# Amplification of length differences among templated nanowires

Two silver wires grow in neighbouring pores of a template, and one starts slightly longer than the other. Under diffusion control the longer wire has the shorter supply path, so it grows faster and the length difference increases. If each pore has its own outer diffusion resistance, equivalent to a length $d$ of pore, the difference $s$ follows

$$
s = s_0\,\frac{L+d-h_0}{L+d-h},
$$

where $L$ is the pore length, and $h_0$ and $h$ are the initial and current mean lengths of the two wires. The derivation also shows what changes when the pores share one outer layer.

## Premises and conventions

**Geometry.** All pores are identical, straight and of cross-section $A_p$. The height $z$ is measured from the cathode at the pore base, $z=0$, to the pore mouth, $z=L$. A wire of length $h_i$ fills its pore from $z=0$ to $z=h_i$. Above each mouth stands a separate well of stagnant electrolyte, with impermeable side walls, depth $\delta$ and cross-section $A_w$. The wells are the outer diffusion layer. Their tops touch a stirred bath of fixed silver-ion concentration $c_b$.

**Transport.** Silver ions move by diffusion alone, with the same coefficient $D$ in pore and well. The concentration depends on $z$ alone, and at each instant it has the steady profile that belongs to the current wire length.

**Reaction.** The reaction $\mathrm{Ag^+ + e^- \to Ag}$ runs at the wire tip alone and is fast enough to hold the ion concentration there at zero. Every arriving ion joins the wire, whose molar volume is $V_m$.

The flux $J_i$ is the molar rate per unit pore area, counted positive towards the wire.

## Step 1: The flux into one pore

A steady one-dimensional profile without sources is linear. In the open part of the pore the concentration rises from zero at the tip to $c_{m,i}$ at the mouth, over the distance $L-h_i$. Fick's first law gives

$$
J_i = \frac{D\,c_{m,i}}{L-h_i}.
$$

In the steady state the same number of ions per unit time passes through the well:

$$
A_p J_i = A_w D\,\frac{c_b-c_{m,i}}{\delta}.
$$

Define the outer resistance length

$$
d = \delta\,\frac{A_p}{A_w}.
$$

A piece of pore of length $d$ has the diffusion resistance $d/(DA_p)=\delta/(DA_w)$, which is that of the well. The two flux equations now read

$$
c_{m,i} = \frac{J_i\,(L-h_i)}{D},
\qquad
c_b-c_{m,i} = \frac{J_i\,d}{D}.
$$

Adding them removes the unknown mouth concentration:

$$
J_i = \frac{D\,c_b}{L+d-h_i}.
$$

## Step 2: The growth law

In a time $dt$ the wire receives $A_pJ_i\,dt$ moles of silver, which occupy the volume $V_mA_pJ_i\,dt=A_p\,dh_i$. With the abbreviations $a=L+d$ and $K=V_mDc_b$,

$$
\frac{dh_i}{dt} = \frac{K}{a-h_i}.
$$

The constant $K$ is the same for all pores. Multiplying by $a-h_i$ and integrating from time zero gives

$$
\bigl[a-h_i(0)\bigr]^2-\bigl[a-h_i(t)\bigr]^2 = 2Kt.
$$

This equation gives each wire length separately and will serve as a check on the numbers.

## Step 3: The growth of the difference

Let wire 1 be the longer one. Write

$$
s=h_1-h_2,\qquad h=\frac{h_1+h_2}{2},
$$

so that $h_1=h+s/2$ and $h_2=h-s/2$. Subtracting the two growth laws gives

$$
\frac{ds}{dt}
=K\left(\frac{1}{a-h_1}-\frac{1}{a-h_2}\right)
=\frac{K\,s}{(a-h_1)(a-h_2)}.
$$

Both brackets in the denominator are positive while the wires are inside their pores. Hence a positive $s$ increases.

To find $s$ as a function of $h$, write the growth laws as $(a-h_i)\,dh_i/dt=K$ and subtract them:

$$
(a-h_1)\frac{dh_1}{dt}-(a-h_2)\frac{dh_2}{dt}=0.
$$

The left side is a total time derivative, because

$$
a(h_1-h_2)-\frac{h_1^2-h_2^2}{2}
=(h_1-h_2)\left(a-\frac{h_1+h_2}{2}\right)
=s\,(a-h).
$$

Therefore $s(a-h)$ keeps its initial value $s_0(a-h_0)$, and

$$
\boxed{\,s=s_0\,\frac{L+d-h_0}{L+d-h}\,}
$$

No expansion in $s$ was made. For a pair of wires with $h$ as the mean of that pair, the result holds for any difference under the stated premises, until the longer wire reaches the mouth.

In a template with many wires, the mean of one pair may differ from the mean of all wires by a small amount $\varepsilon$. The conserved quantity is then $s(a-h-\varepsilon)$, with $h$ now the mean of all wires. If the products $s\varepsilon$ are dropped at the start and at the later time, the boxed formula follows again. With the overall mean it is thus a result of first order in the length deviations.

## Step 4: The difference at breakout

The longer wire reaches the mouth when $h+s/2=L$. At that moment $a-h=d+s/2$, and the conservation law becomes

$$
s_b\left(d+\frac{s_b}{2}\right)=s_0\,(L+d-h_0).
$$

The positive root of this quadratic equation is

$$
s_b=\sqrt{d^2+2s_0(L+d-h_0)}-d.
$$

The same equation gives a simple bound. Since $s_b/2$ is positive,

$$
\frac{s_b}{s_0}<\frac{L+d-h_0}{d}=1+\frac{L-h_0}{d}.
$$

Call the outer layer thick when $d>L$. The last fraction is then below 1, so the difference less than doubles before breakout.

## Step 5: Absolute and relative unevenness

The difference $s$ increases throughout growth, but the ratio $s/h$ need not. From the conservation law,

$$
\frac{s}{h}=\frac{s_0(a-h_0)}{h\,(a-h)},
\qquad
\frac{d}{dh}\bigl[h(a-h)\bigr]=a-2h.
$$

The ratio falls as long as $h<(L+d)/2$. For a thick outer layer $(L+d)/2>L$, so the ratio falls all the way to breakout, although the difference in nanometres grows.

## Step 6: What a shared outer layer changes

Now remove the walls between the wells, and let lateral diffusion in the outer layer hold all mouths at one common concentration $c_m(t)$. The other premises stay. The pores are no longer independent, and the growth law becomes

$$
(L-h_i)\frac{dh_i}{dt}=V_mD\,c_m(t).
$$

The right side is again the same for both wires. Subtraction as in Step 3, with $L$ in place of $a$, gives

$$
s=s_0\,\frac{L-h_0}{L-h}.
$$

The outer layer still influences $c_m(t)$ and with it the speed of growth, but $d$ has dropped out of the relation between $s$ and $h$. To compare the two cases, subtract their amplification factors:

$$
\frac{L-h_0}{L-h}-\frac{L+d-h_0}{L+d-h}
=\frac{d\,(h-h_0)}{(L-h)(L+d-h)}>0 .
$$

At equal mean length the shared layer thus gives the larger difference. An outer resistance restrains the amplification when each pore has its own, because the faster wire then lowers the concentration at its own mouth. A common resistance slows both wires by the same factor in $c_m$ and leaves the advantage of the shorter pore path in place.

## Numerical illustration: silver wires under deep wells

Consider a model template with pores of length $L=$ 2000 nm. Each pore opens into its own well of depth $\delta=$ 20000 nm, whose cross-section is 4 times that of the pore. The outer resistance length is

$$
d=\delta\,\frac{A_p}{A_w}= 5000\ \text{nm},
$$

which exceeds $L$, so the outer layer is thick in the sense of Step 4. Two silver wires have an initial mean length $h_0=$ 200 nm and differ by $s_0=$ 20 nm. Growth continues to a mean length $h=$ 1700 nm.

**Amplification.** The boxed formula gives

$$
\frac{s}{s_0}=\frac{L+d-h_0}{L+d-h}= 1.28,
\qquad s= 25.7\ \text{nm}.
$$

The relative difference $s/h$ falls from 10 % to 1.51 %.

**Check with the separate growth laws.** The wires are now 1712.83 nm and 1687.17 nm long. Step 2 gives $Kt=$ 9.0750 × 10⁶ nm² for the longer wire and 9.0750 × 10⁶ nm² for the shorter one. Both have grown for the same time, as they must.

**Breakout.** When the longer wire reaches the mouth, the difference is $s_b=$ 27.1 nm, or 1.36 times the initial one.

**Shared layer.** Without walls between the wells, and with a common mouth concentration, the same start and the same final mean length give an amplification of 6 and a difference of 120 nm. For this template, separate wells therefore reduce the final length difference by a factor of 4.68.

The length difference $s$ is plotted against the mean length $h$ for both kinds of outer layer, with $L=$ 2000 nm, $d=$ 5000 nm, $h_0=$ 200 nm and $s_0=$ 20 nm held fixed. Both curves start at $s_0$, but the one for the shared layer climbs ever more steeply as the wires approach the mouths, while the one for separate wells rises only slightly.

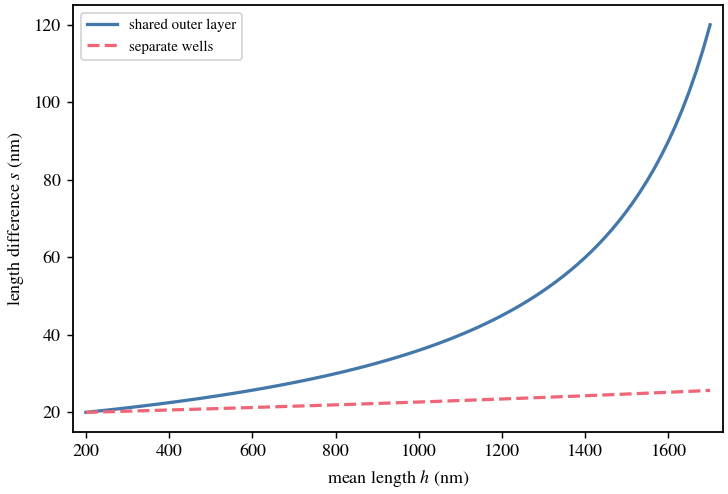

